# Averaging rotation matrices by cutting lines and closing trees

## Premises and conventions

I use Condon–Shortley phases, $\hbar=1$, and active rotations $R$ with Euler angles $\alpha,\beta,\gamma$:

$$D^j_{mm'}(R)=\langle jm|e^{-i\alpha J_z}e^{-i\beta J_y}e^{-i\gamma J_z}|jm'\rangle .$$

The group average is the normalised Haar integral on SU(2),

$$\langle F\rangle=\frac1{16\pi^2}\int_0^{2\pi}d\alpha\int_0^\pi\sin\beta\,d\beta\int_0^{4\pi}d\gamma\,F(R).$$

It admits half-integer $j$, and it is unchanged by $R\to R^{-1}$ and by $R\to SR$ for a fixed rotation $S$.

I take the Clebsch–Gordan theorem as known. Coupling $a$ and $b$ gives each $x=|a-b|,\dots,a+b$ once. The coupled states form an orthonormal basis, transform with $D^x$, and have the real coefficients

$$\langle a\,m_a,b\,m_b|x\,\nu\rangle=(-1)^{a-b+\nu}\sqrt{2x+1}\begin{pmatrix}a&b&x\\m_a&m_b&-\nu\end{pmatrix}.\tag{1}$$

The $3jm$ symbol is unchanged by cyclic permutations of its columns. An odd permutation, or reversal of all projections, multiplies it by $(-1)^{a+b+x}$.

My diagrams are built from three elements:

- A **rotation line** is $D^j_{mm'}$, with $m$ at its left end and $m'$ at its right end.
- A **vertex** is a $3jm$ symbol, whose three legs are its columns in cyclic order.
- An **inner line** $x$ joins two vertices and carries an arrow. It puts $\mu$ in the tail vertex and $-\mu$ in the head vertex, supplies $(-1)^{x-\mu}$, and is summed over $\mu$.

A **tree** is a connected diagram of vertices and inner lines without loops. With $n\ge3$ free legs it has $n-2$ vertices and $n-3$ inner lines.

## Step 1. The average is a projector

I regard $n$ parallel rotation lines as the matrix elements of the unitary representation

$$U(R)=D^{j_1}(R)\otimes\dots\otimes D^{j_n}(R),\qquad P=\langle U\rangle .$$

Invariance of the measure gives $U(S)P=\langle U(SR)\rangle=P$, so every vector in the range of $P$ is invariant. Conversely, an invariant vector is unchanged by each $U(R)$, hence by $P$. Therefore $P^2=P$. Invariance under inversion gives $P^\dagger=\langle U(R^{-1})\rangle=P$.

Thus $P$ is the orthogonal projector onto the states of total angular momentum zero. For any orthonormal basis $|I_x\rangle$ of these states,

$$P=\sum_x|I_x\rangle\langle I_x|.\tag{2}$$

## Step 2. The invariant states are trees

I couple $j_1$ and $j_2$ to $x_1$, then $x_1$ and $j_3$ to $x_2$, and so on. Each coupling is a unitary change of basis, so the resulting states are orthonormal and complete. A total of zero requires the first $n-1$ momenta to couple to $j_n$. The invariant states are therefore labelled by $x=(x_1,\dots,x_{n-3})$, subject to the triangle rules.

In each of the first $n-3$ couplings I put $\nu=-\mu_k$ in (1) and split the phase:

$$(-1)^{a-b+\nu}=(-1)^{a-b-x_k}(-1)^{x_k-\mu_k}.$$

The first factor is a sign independent of the projections, and the second is the phase of an inner line. Each such coupling thus supplies a vertex, an inner line and a factor $\sqrt{2x_k+1}$.

The last coupling has the coefficient

$$\langle j_n\,\nu,j_n\,m_n|0\,0\rangle=\frac{(-1)^{j_n-\nu}}{\sqrt{2j_n+1}}\,\delta_{\nu,-m_n}.\tag{3}$$

It cancels both the square root and the $\nu$-dependent phase of the coupling before it, leaving a bare vertex times a constant sign. Collecting the factors, with $m=(m_1,\dots,m_n)$, I get

$$\langle m|I_x\rangle=\eta_x\prod_{k=1}^{n-3}\sqrt{2x_k+1}\;T_x(m),\qquad\eta_x=\pm1,\tag{4}$$

where $T_x$ is the tree

$$T_x(m)=\sum_{\mu}\prod_{k=1}^{n-3}(-1)^{x_k-\mu_k}
\begin{pmatrix}j_1&j_2&x_1\\m_1&m_2&\mu_1\end{pmatrix}
\begin{pmatrix}x_1&j_3&x_2\\-\mu_1&m_3&\mu_2\end{pmatrix}\cdots
\begin{pmatrix}x_{n-3}&j_{n-1}&j_n\\-\mu_{n-3}&m_{n-1}&m_n\end{pmatrix}.$$

For $n=3$ the tree is a single vertex.

## Step 3. The cutting rule

I insert (4) in (2). The trees are real and $\eta_x^2=1$, so

$$\boxed{\Big\langle\prod_{i=1}^nD^{j_i}_{m_im_i'}\Big\rangle=\sum_{x}\prod_{k=1}^{n-3}(2x_k+1)\;T_x(m)\,T_x(m')}\tag{5}$$

In graphical terms, I cut the $n$ rotation lines, close the left ends on a tree, close the right ends on the same tree, and sum over each inner momentum with weight $2x_k+1$. If no labels satisfy the triangle rules, the average vanishes.

Any other coupling order gives another orthonormal basis for (2), so I may choose the shape of the tree. Reversing an arrow gives $(-1)^{2x_k}$, and reversing the order at a vertex gives $(-1)^{a+b+x}$. Made on both sides, either change cancels.

For $n=2$ the invariant is (3) itself, and (2) gives

$$\langle D^{j_1}_{m_1m_1'}D^{j_2}_{m_2m_2'}\rangle=\frac{(-1)^{2j_1-m_1-m_1'}}{2j_1+1}\,\delta_{j_1j_2}\delta_{m_1,-m_2}\delta_{m_1',-m_2'}.\tag{6}$$

## Step 4. Spherical harmonics

For integer $l$ I define

$$C^l_m(\beta,\alpha)=\sqrt{\frac{4\pi}{2l+1}}\,Y_{lm}(\beta,\alpha)=\big[D^l_{m0}(R)\big]^*.$$

This is independent of $\gamma$, so the group average becomes the sphere average $\int d\Omega/4\pi$. The right side of (5) is real, so complex conjugation leaves it unchanged. To average harmonics I therefore set every $m_i'=0$.

For four factors, after a cyclic permutation of the second vertex,

$$T_L(m)=\sum_M(-1)^{L-M}\begin{pmatrix}l_1&l_2&L\\m_1&m_2&M\end{pmatrix}\begin{pmatrix}l_3&l_4&L\\m_3&m_4&-M\end{pmatrix}.$$

In $T_L(0)$ the inner projection is zero and the phase is $(-1)^L$. The two phases multiply to $(-1)^M$, giving

$$\boxed{\begin{aligned}\langle C^{l_1}_{m_1}C^{l_2}_{m_2}C^{l_3}_{m_3}C^{l_4}_{m_4}\rangle=\sum_{L,M}&(2L+1)(-1)^M\begin{pmatrix}l_1&l_2&L\\0&0&0\end{pmatrix}\begin{pmatrix}l_3&l_4&L\\0&0&0\end{pmatrix}\\&\times\begin{pmatrix}l_1&l_2&L\\m_1&m_2&M\end{pmatrix}\begin{pmatrix}l_3&l_4&L\\m_3&m_4&-M\end{pmatrix}\end{aligned}}\tag{7}$$

A nonzero term requires $M=-m_1-m_2=m_3+m_4$. The symbols with zero projections also require $l_1+l_2+L$ and $l_3+l_4+L$ to be even.

## Step 5. Randomly oriented cubic grains

I assume a polycrystal of linearly elastic cubic grains that all carry the same strain (the Voigt model). Their volume-weighted orientation density relative to the Haar measure is $f(R)$, with $\langle f\rangle=1$. Averaging the stress then gives the aggregate stiffness $\bar c=\langle f\,c\rangle$.

A grain with orthonormal cube axes $\mathbf e^k$ has, in the sample frame,

$$c_{pqrs}=c_{12}\delta_{pq}\delta_{rs}+c_{44}(\delta_{pr}\delta_{qs}+\delta_{ps}\delta_{qr})+H\sum_{k=1}^3e^k_pe^k_qe^k_re^k_s,$$

where $H=c_{11}-c_{12}-2c_{44}$. Each Cartesian index rotates with a matrix unitarily equivalent to $D^1$. For $f=1$ I therefore need (5) with four lines $j_i=1$ and $x=0,1,2$.

Up to a factor, tree $x$ is the unique invariant whose first index pair has angular momentum $x$. In Cartesian form it is thus proportional to the projector $\Pi^x$ onto the trace, antisymmetric or symmetric traceless part of a second-rank tensor:

$$\Pi^0=\tfrac13\delta_{pq}\delta_{rs},\quad\Pi^1=\tfrac12(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr}),\quad\Pi^2=\tfrac12(\delta_{pr}\delta_{qs}+\delta_{ps}\delta_{qr})-\Pi^0.$$

Let a dot denote contraction of all four indices. Then $\Pi^x\cdot\Pi^x=2x+1$, whereas (4) gives $T_x$ the squared norm $1/(2x+1)$. Hence $T_x$ corresponds to $\Pi^x/(2x+1)$, up to a phase that cancels in (2), and

$$\langle c\rangle=\sum_x\frac{\Pi^x\,(\Pi^x\cdot c)}{2x+1}.$$

With repeated indices summed, $c_{pprr}=3c_{11}+6c_{12}$ and $c_{pqpq}=3c_{11}+6c_{44}$. The contractions for $x=0,1,2$ are then $c_{11}+2c_{12}$, zero, and $2(c_{11}-c_{12}+3c_{44})$. Writing $\langle c_{pqrs}\rangle=K\delta_{pq}\delta_{rs}+2G\,\Pi^2_{pqrs}$, I find the bulk and shear moduli

$$K=\frac{c_{11}+2c_{12}}3,\qquad G=\frac{c_{11}-c_{12}+3c_{44}}5.\tag{8}$$

## Step 6. A fibre texture

Since $G=c_{44}+H/5$ and $K-2G/3=c_{12}+H/5$, the grain stiffness splits as $c=\langle c\rangle+HN$, with

$$N_{pqrs}=\sum_ke^k_pe^k_qe^k_re^k_s-\tfrac15(\delta_{pq}\delta_{rs}+\delta_{pr}\delta_{qs}+\delta_{ps}\delta_{qr}).$$

This tensor is fully symmetric and traceless. Let $v_k=e^k_3$ be the components of the third sample axis along the cube axes. Under the Haar measure $\mathbf v$ is uniform on the sphere, and

$$N_{3333}=\kappa(\mathbf v)=v_1^4+v_2^4+v_3^4-\tfrac35.$$

This ranges from $-4/15$ on the body diagonals to $2/5$ on the cube axes. I assume the model texture $f=1+w\kappa$, which is nonnegative for $-5/2\le w\le15/4$.

With $C^2_0=(3v_3^2-1)/2$ and $C^2_{\pm2}=\sqrt{3/8}\,(v_1\pm iv_2)^2$, substitution gives

$$\kappa=\tfrac23\big(Q-\tfrac25\big),\qquad Q=(C^2_0)^2+\tfrac12(C^2_2+C^2_{-2})^2.$$

Equation (6) gives $\langle Q\rangle=2/5$. Hence $\langle\kappa\rangle=0$, the density $f$ is normalised, and the texture shifts $\bar c_{3333}$ by $\Delta=wH\langle\kappa^2\rangle$.

Products with nonzero total projection average to zero, so

$$\langle Q^2\rangle=\langle(C^2_0)^4\rangle+2\langle(C^2_0)^2C^2_2C^2_{-2}\rangle+\tfrac32\langle(C^2_2C^2_{-2})^2\rangle.$$

I pair the factors in (7) so that $M=0$. For $L=0,2,4$ in turn, the vertices are

$$u_L=\begin{pmatrix}2&2&L\\0&0&0\end{pmatrix}=\frac1{\sqrt5},\ -\sqrt{\frac2{35}},\ \sqrt{\frac2{35}},$$

$$t_L=\begin{pmatrix}2&2&L\\2&-2&0\end{pmatrix}=\frac1{\sqrt5},\ \sqrt{\frac2{35}},\ \frac1{3\sqrt{70}}.$$

The three averages are therefore

$$\begin{aligned}\langle(C^2_0)^4\rangle&=\sum_L(2L+1)u_L^4=\frac{49+20+36}{35^2}=\frac3{35},\\
\langle(C^2_0)^2C^2_2C^2_{-2}\rangle&=\sum_L(2L+1)u_L^3t_L=\frac{49-20+6}{35^2}=\frac1{35},\\
\langle(C^2_2C^2_{-2})^2\rangle&=\sum_L(2L+1)u_L^2t_L^2=\frac{49+20+1}{35^2}=\frac2{35}.\end{aligned}$$

Thus $\langle Q^2\rangle=8/35$, and

$$\Delta=\frac49\Big(\frac8{35}-\frac4{25}\Big)wH=\frac{16}{525}\,wH.\tag{9}$$

Symmetry fixes the other components. Because $\langle fN\rangle$ is symmetric and traceless, its quartic form in a vector $\mathbf y$ is a harmonic polynomial. Because $f$ is unchanged by rotating a grain about the third sample axis, that polynomial is axially symmetric. It is therefore a multiple of $|\mathbf y|^4P_4(y_3/|\mathbf y|)$, with $P_4$ the Legendre polynomial:

$$H\langle fN_{pqrs}\rangle y_py_qy_ry_s=\Delta\big[y_3^4-3y_3^2(y_1^2+y_2^2)+\tfrac38(y_1^2+y_2^2)^2\big].$$

A monomial $y_p^2y_q^2$ with $p\ne q$ arises from six index orders. The shifts are consequently $3\Delta/8$ for $\bar c_{1111}$, $\Delta/8$ for $\bar c_{1122}$ and $\bar c_{1212}$, and $-\Delta/2$ for $\bar c_{1133}$ and $\bar c_{2323}$.

## Numerical illustration: polycrystalline copper

I take the compiled room-temperature values for Cu listed by Blaschke: $c_{11}$ = 168.3 GPa, $c_{12}$ = 121.2 GPa and $c_{44}$ = 75.7 GPa. They give $H$ = -104.3 GPa and, by (8), $K$ = 136.9 GPa and $G$ = 54.8 GPa.

For the texture I assume $w$ = −2. The orientation density is then 1.53 times the random value when a body diagonal lies along the fibre axis, and 0.20 times that value when a cube axis does. Equation (9) gives $\Delta$ = 6.36 GPa.

| Component | Formula | Random (GPa) | Fibre (GPa) |
|---|---|---|---|
| $\bar c_{3333}$ | $K+4G/3+\Delta$ | 210.0 | 216.4 |
| $\bar c_{1111}$ | $K+4G/3+3\Delta/8$ | 210.0 | 212.4 |
| $\bar c_{1122}$ | $K-2G/3+\Delta/8$ | 100.3 | 101.1 |
| $\bar c_{1133}$ | $K-2G/3-\Delta/2$ | 100.3 | 97.2 |
| $\bar c_{2323}$ | $G-\Delta/2$ | 54.8 | 51.7 |
| $\bar c_{1212}$ | $G+\Delta/8$ | 54.8 | 55.6 |

These values belong to the uniform-strain model with the assumed texture. Since $w$ and $H$ are both negative, $\Delta$ is positive. Relative to random orientations, the texture raises the longitudinal stiffness along the fibre by 3.0% and lowers $\bar c_{2323}$, the stiffness for shear with one axis along the fibre and the other across it, by 5.8%. The modulus $\bar c_{pprr}/9=K$ is unchanged, because $N$ is traceless.

How does the longitudinal stiffness vary between the fibre axis and the plane across it? The plot shows $\bar c_{pqrs}y_py_qy_ry_s=K+4G/3+\Delta P_4(\cos\theta)$ for copper, with the unit vector $\mathbf y$ at an angle $\theta$ to the fibre axis, for the assumed $w$ = −2 and for the largest allowed value, $w=15/4$. The assumed texture stiffens the aggregate along the fibre and, less strongly, across it, but softens it around $\theta$ = 49°; a positive $w$ reverses this pattern, and both curves cross the random value at the zeros of $P_4$.

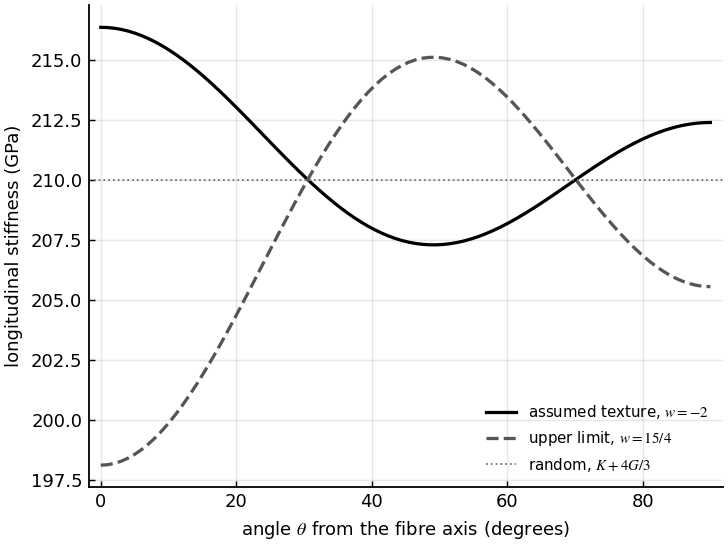

